# Depletion width and peak field of a uniformly doped Schottky contact

A metal or silicide fills $x<0$. An n-type semiconductor with uniform donor density $N_D$ and permittivity $\varepsilon$ fills $x>0$. For a band bending $\psi_s>0$ the depletion approximation gives

$$W=\sqrt{\frac{2\varepsilon\psi_s}{qN_D}},\qquad \mathcal E_m=\frac{qN_DW}{\varepsilon}=\frac{2\psi_s}{W},\qquad \psi_s=V_{bi}-V .$$

The comments below derive these relations step by step, then derive what the mobile carriers change.

## 1. On the symbols and signs

The elementary charge $q$ is positive, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the full static permittivity, with its factor $\varepsilon_0$. The electrostatic potential $\varphi(x)$ is zero in the neutral bulk of the semiconductor. The field component along $x$ is $\mathcal E_x=-d\varphi/dx$.

The local band bending is $u(x)=-\varphi(x)$, a voltage. An electron has potential energy $-q\varphi=qu$, so the conduction band edge is

$$E_C(x)=E_C(\text{bulk})+q\,u(x).$$

A positive $u$ therefore means a band edge raised above its bulk position. The total band bending is $\psi_s=u(0)$, taken on the semiconductor side of the interface.

The definition of $u$ also gives $\mathcal E_x=du/dx$. Where $u$ falls with distance from the metal, $\mathcal E_x$ is negative. The symbol $F=-\mathcal E_x=-du/dx$ then denotes the magnitude of the field, and $\mathcal E_m$ is its largest value.

The applied voltage $V$ is that of the metal relative to the semiconductor bulk. Positive $V$ is forward bias for this n-type contact.

## 2. On the premises

The derivation uses these premises:

1. All quantities depend on $x$ alone, and the semiconductor extends beyond $x=W$.
2. The donors are uniform and fully ionised.
3. The charge density is $\rho=qN_D$ for $0<x<W$ and $\rho=0$ for $x>W$. This is the depletion approximation.
4. The neutral bulk carries no voltage drop.
5. The barrier $\Phi_B=E_C(0)-E_{F,m}$, an energy measured from the Fermi level $E_{F,m}$ of the metal, does not depend on $V$.
6. The bulk is nondegenerate, with electron density $N_D$.

Premises 1 to 4 suffice for $W$ and $\mathcal E_m$ as functions of $\psi_s$. Premise 5 is needed to connect $\psi_s$ with the applied voltage, and premise 6 to calculate $V_{bi}$.

## 3. On the zero field beyond the edge

For $x>W$ the charge density vanishes, so Gauss's law $d\mathcal E_x/dx=\rho/\varepsilon$ makes the field constant there. It does not yet make it zero.

At zero bias the missing argument is the current. The electron density in the uniform bulk has no gradient, so no diffusion current flows, and the current density is $J=\sigma\mathcal E_x$ with a conductivity $\sigma>0$. Equilibrium requires $J=0$, hence $\mathcal E_x=0$.

Under bias a current may flow, and the bulk field is then $J/\sigma$. Premise 4 sets the corresponding voltage drop to zero, and with it the field.

## 4. On continuity at the edge

The charge density jumps at $x=W$, but the field does not. Integrating Gauss's law from $W-\delta$ to $W+\delta$ gives

$$\mathcal E_x(W+\delta)-\mathcal E_x(W-\delta)=\frac{qN_D\,\delta}{\varepsilon}\;\longrightarrow\;0\qquad(\delta\to0).$$

A jump of the field would need a sheet of charge at the edge, and premise 3 contains none. The field is bounded near the edge, so the change of $u$ across the same interval also tends to zero. The bulk values therefore carry over to the edge:

$$\mathcal E_x(W)=0,\qquad u(W)=0 .$$

## 5. On the number of boundary conditions

Inside the depleted layer, $\mathcal E_x=du/dx$ and Gauss's law combine to

$$\frac{d^2u}{dx^2}=\frac{qN_D}{\varepsilon},\qquad 0<x<W .$$

A second-order equation on a fixed interval takes two conditions. Here there are three: $u(W)=0$, $u'(W)=0$ and $u(0)=\psi_s$. The count is right because the right-hand end of the interval is itself unknown. Two conditions fix the integration constants, and the third fixes $W$. The width is thus a result of the electrostatic problem, not a separate datum.

## 6. On the first integration

Integrate Gauss's law from a point $x$ in the layer to the edge:

$$\mathcal E_x(W)-\mathcal E_x(x)=\int_x^W\frac{qN_D}{\varepsilon}\,ds=\frac{qN_D}{\varepsilon}(W-x).$$

Since $\mathcal E_x(W)=0$,

$$\mathcal E_x(x)=-\frac{qN_D}{\varepsilon}(W-x),\qquad F(x)=\frac{qN_D}{\varepsilon}(W-x).$$

The minus sign says that the field points towards the metal, from the positive donors to the negative charge that balances them. An electron in the layer feels the force $-q\mathcal E_x>0$ and is pushed towards the bulk.

The magnitude $F$ decreases linearly from the interface to the edge. Its maximum over the semiconductor is therefore the limit $x\to0^+$:

$$\mathcal E_m=F(0^+)=\frac{qN_DW}{\varepsilon}.$$

## 7. On the second integration

From $du/dx=-F$ and $u(W)=0$,

$$u(x)=\int_x^W F(s)\,ds=\frac{qN_D}{2\varepsilon}(W-x)^2 .$$

At the interface this equals $\psi_s$:

$$\psi_s=\frac{qN_DW^2}{2\varepsilon}.$$

Both sides are positive, and a width is positive, so the root to take is

$$W=\sqrt{\frac{2\varepsilon\psi_s}{qN_D}} .$$

Division of $u(x)$ by $\psi_s$ puts the profile in the form

$$u(x)=\psi_s\left(1-\frac{x}{W}\right)^2 .$$

The band bending has dropped to half its interface value where $(1-x/W)^2=1/2$, that is, at $x=(1-1/\sqrt2)\,W$. This point lies closer to the metal than the middle of the layer, because the field is larger on that side.

## 8. On the factor 2 in the peak field

Dividing $\psi_s=qN_DW^2/(2\varepsilon)$ by $W$ gives

$$\frac{\psi_s}{W}=\frac{qN_DW}{2\varepsilon}=\frac{\mathcal E_m}{2}.$$

The quotient $\psi_s/W$ is the mean field across the layer. A field that falls linearly to zero has a mean equal to half its maximum, so the peak is $2\psi_s/W$. Inserting $W$ removes the width altogether:

$$\mathcal E_m=\sqrt{\frac{2qN_D\psi_s}{\varepsilon}} .$$

The factor can also be traced to the position of the charge. For any bounded charge density that ends at $W$, integration by parts gives

$$\psi_s=\int_0^WF\,dx=\Big[xF\Big]_0^W-\int_0^Wx\,\frac{dF}{dx}\,dx=\frac1\varepsilon\int_0^Wx\,\rho(x)\,dx .$$

The boundary term vanishes because $x=0$ at one end and $F=0$ at the other. The last step uses $dF/dx=-\rho/\varepsilon$. The band bending is thus the first moment of the charge divided by $\varepsilon$. A uniform charge has its centroid at $W/2$, so the total charge $qN_DW$ per area gives $\psi_s=qN_DW\cdot(W/2)/\varepsilon$, as before.

## 9. On the opposite charge and the interface

The depleted layer holds the charge $Q=qN_DW$ per area. The field vanishes deep in the metal and at the edge $x=W$. Gauss's law applied between these two places says that the total charge between them is zero. The charge at $x\le0$, including any charge in interface states, is therefore $-Q$ per area.

How this charge divides between the metal surface and interface states does not enter $F(0^+)$, since section 6 obtained that field by integrating from the semiconductor side. At given $\psi_s$, $N_D$ and $\varepsilon$, the width and the peak field are the same for every such division.

Fermi-level pinning, the weakened dependence of $\Phi_B$ on the choice of metal through interface states, therefore acts on this result through $\Phi_B$. The next section shows how $\Phi_B$ sets $\psi_s$.

## 10. On the relation between band bending and voltage

The applied voltage fixes a difference of Fermi levels, which are electrochemical potentials. It does not directly fix a difference of electrostatic potentials. A positive voltage on the metal lowers the energy of its electrons, so

$$E_{F,m}=E_{F,s}-qV,$$

where $E_{F,s}$ is the Fermi level in the semiconductor bulk. Two energy distances connect the band edge with these levels:

$$E_C(0)=E_{F,m}+\Phi_B,\qquad E_C(\text{bulk})=E_{F,s}+\Phi_n .$$

The second equation defines $\Phi_n$. Subtract it from the first and insert the difference of Fermi levels:

$$q\psi_s=E_C(0)-E_C(\text{bulk})=\Phi_B-\Phi_n-qV .$$

With the definition

$$V_{bi}=\frac{\Phi_B-\Phi_n}{q},$$

this is $\psi_s=V_{bi}-V$. A depleted layer requires $\psi_s>0$, hence $V<V_{bi}$. Reverse bias, $V<0$, increases $\psi_s$ and with it both $W$ and $\mathcal E_m$.

The built-in voltage differs from $\Phi_B/q$ by $\Phi_n/q$. The barrier is measured from the Fermi level to the band edge at the interface, while the band bending is measured between two positions of the band edge.

## 11. On the bulk Fermi level

For a nondegenerate bulk with effective density of states $N_C$ in the conduction band,

$$N_D=N_C\,e^{-\Phi_n/k_BT}\quad\Longrightarrow\quad \Phi_n=k_BT\ln\frac{N_C}{N_D}.$$

At fixed barrier the built-in voltage consequently rises with doping. Write $V_T=k_BT/q$. With $\Phi_B$, $T$ and $V$ held fixed,

$$\frac{d\psi_s}{d\ln N_D}=V_T .$$

The logarithm of the width is $\ln W=\tfrac12\ln\psi_s-\tfrac12\ln N_D+\text{const}$, so

$$\frac{d\ln W}{d\ln N_D}=-\frac12\left(1-\frac{V_T}{\psi_s}\right).$$

In the same way, $\ln\mathcal E_m=\tfrac12\ln\psi_s+\tfrac12\ln N_D+\text{const}$ gives

$$\frac{d\ln\mathcal E_m}{d\ln N_D}=\frac12\left(1+\frac{V_T}{\psi_s}\right).$$

The exponents $-1/2$ and $+1/2$ hold at fixed band bending. At fixed barrier the terms with $V_T/\psi_s$ are added.

## 12. On a route that does not begin with the width

The peak field can be found before $W$ is known. Multiply $d^2u/dx^2=\rho/\varepsilon$ by $du/dx$:

$$\frac{d}{dx}\left[\frac12\left(\frac{du}{dx}\right)^2\right]=\frac{\rho}{\varepsilon}\,\frac{du}{dx}.$$

If $\rho$ depends on position through $u$ alone, the right-hand side can be integrated over $u$. Starting in the bulk, where $u$ and $F$ vanish,

$$F^2(u)=\frac{2}{\varepsilon}\int_0^u\rho(u')\,du' .$$

In the depletion approximation $\rho=qN_D$ wherever $u>0$, so $F^2=2qN_Du/\varepsilon$. At $u=\psi_s$ this is the peak field of section 8. The width follows from $dx=-du/F$:

$$W=\int_0^{\psi_s}\frac{du}{\sqrt{2qN_Du/\varepsilon}}=\sqrt{\frac{2\varepsilon\psi_s}{qN_D}} .$$

The integrand diverges at $u=0$, but its integral is finite. The depleted layer therefore ends at a finite distance.

## 13. On the electrons left out at the edge

The relation for $F^2(u)$ also gives the effect of the sharp edge. Replace premise 3 by equilibrium at $V=0$ with Boltzmann statistics, and for the moment omit holes. The distance from the Fermi level to the band edge is $\Phi_n+qu$, so

$$n(u)=N_De^{-u/V_T},\qquad \rho(u)=qN_D\left(1-e^{-u/V_T}\right).$$

Integration up to $\psi_s$ yields the interface field $F_e$:

$$F_e^2=\frac{2qN_D}{\varepsilon}\left[\psi_s-V_T\left(1-e^{-\psi_s/V_T}\right)\right].$$

The subtracted term is positive and smaller than $V_T$. The electrons thus lower the interface field, and for $\psi_s>V_T$ the ratio to the depletion value is bounded:

$$\sqrt{1-\frac{V_T}{\psi_s}}<\frac{F_e}{\mathcal E_m}<1 .$$

With the electron tail included, the charge has no sharp end. A width can still be defined by the total charge, as $\varepsilon F_e/(qN_D)$. By Gauss's law this is the thickness of a fully depleted layer with the same charge per area, and it differs from $W$ by the same factor $F_e/\mathcal E_m$.

## 14. On the holes next to a high barrier

A high barrier on n-type material brings the valence band edge at the interface closer to the Fermi level. Holes add positive charge there. With bulk hole density $p_0$, equilibrium and Boltzmann statistics give $p(u)=p_0e^{u/V_T}$, and bulk neutrality requires the electron density $N_D+p_0$. The charge density becomes

$$\rho(u)=q\left[N_D-(N_D+p_0)e^{-u/V_T}+p_0e^{u/V_T}\right].$$

It vanishes at $u=0$, as it must in the bulk. The terms with $p_0$ combine to $2qp_0\sinh(u/V_T)$, whose integral is elementary. The interface field $F_f$ with both carriers satisfies

$$F_f^2=F_e^2+\frac{4qp_0V_T}{\varepsilon}\left[\cosh\frac{\psi_s}{V_T}-1\right].$$

Holes raise the interface field, while the electron tail lowers it. For a band gap $E_g$ and an effective density of states $N_V$ in the valence band, the hole densities in the bulk and at the interface are

$$p_0=N_Ve^{-(E_g-\Phi_n)/k_BT},\qquad p_s=N_Ve^{-(E_g-\Phi_B)/k_BT}.$$

Their ratio is $e^{\psi_s/V_T}$ at $V=0$, in agreement with $p(u)$.

## 15. Numerical illustration: a model PtSi contact on n-type silicon

The contact is at $V=0$ and 300 K, with a donor density of 10¹⁶ cm⁻³. Compiled values for silicon at 300 K are the relative permittivity 11.7 (Ioffe Institute) and the band gap 1.12 eV (Wing 2021). The model assumes a barrier $\Phi_B$ of 0.85 eV and effective densities of states $N_C$ = 3 × 10¹⁹ cm⁻³ and $N_V$ = 2 × 10¹⁹ cm⁻³. The results below are those of this model.

**Band bending.** The thermal voltage $V_T$ is 25.9 mV. The bulk Fermi level lies $\Phi_n$ = 0.207 eV below the conduction band edge, which exceeds $3k_BT$ and agrees with the nondegenerate premise. The band bending is

$\psi_s=V_{bi}=(\Phi_B-\Phi_n)/q$ = 0.643 V.

**Width and peak field.** The depletion formulas give

- $W$ = 288 nm;
- $\mathcal E_m$ = 4.46 × 10⁴ V/cm, directed towards the silicide.

The mean field is half the peak, 2.23 × 10⁴ V/cm. Half of the band bending is lost within 84.5 nm of the interface. The donor charge per area corresponds to 2.88 × 10¹¹ elementary charges per cm².

**Mobile carriers.** The electron tail alone changes the interface field to $F_e$ = 4.37 × 10⁴ V/cm. The interface hole density is 5.82 % of $N_D$, and including the holes gives $F_f$ = 4.37 × 10⁴ V/cm. In the bulk $p_0/N_D$ is 9.2 × 10⁻¹³, so $N_D$ was used for the bulk electron density in $\Phi_n$. With both carriers included, the interface field of the model is 1.9 % below the depletion value $\mathcal E_m$.

The interface field with both carriers rises above the depletion value once the barrier exceeds about 0.92 eV, where the interface hole density $p_s$ equals $N_D$. The figure shows $F_e/\mathcal E_m$ and $F_f/\mathcal E_m$ against $\Phi_B$ at $V=0$, with the temperature held at 300 K and the donor density at 10¹⁶ cm⁻³. At low barriers the two curves coincide, and they lie further below 1 the lower the barrier is.

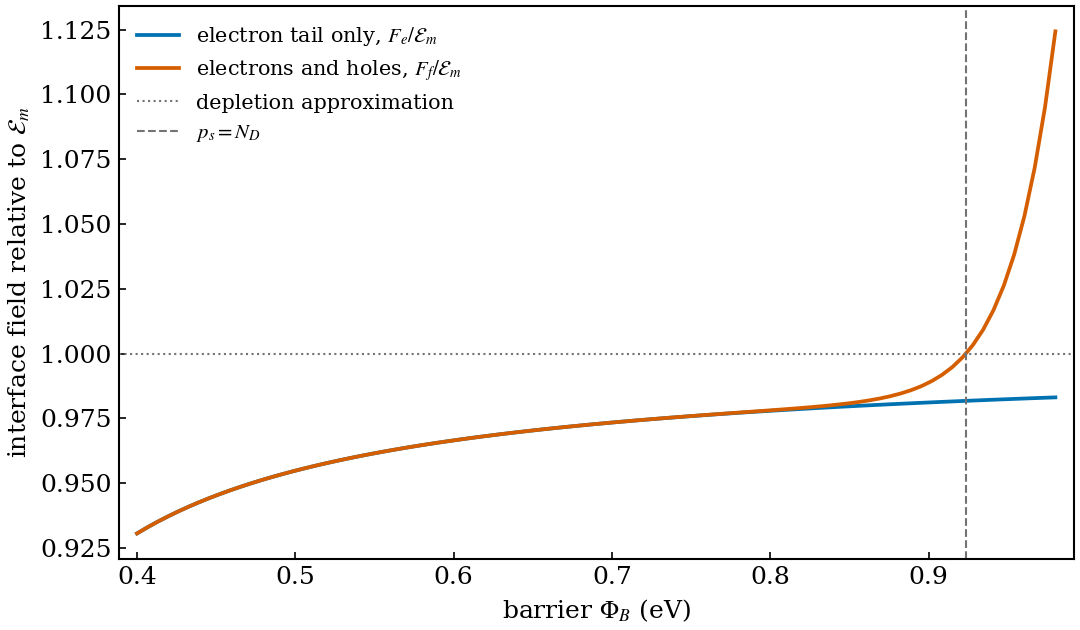

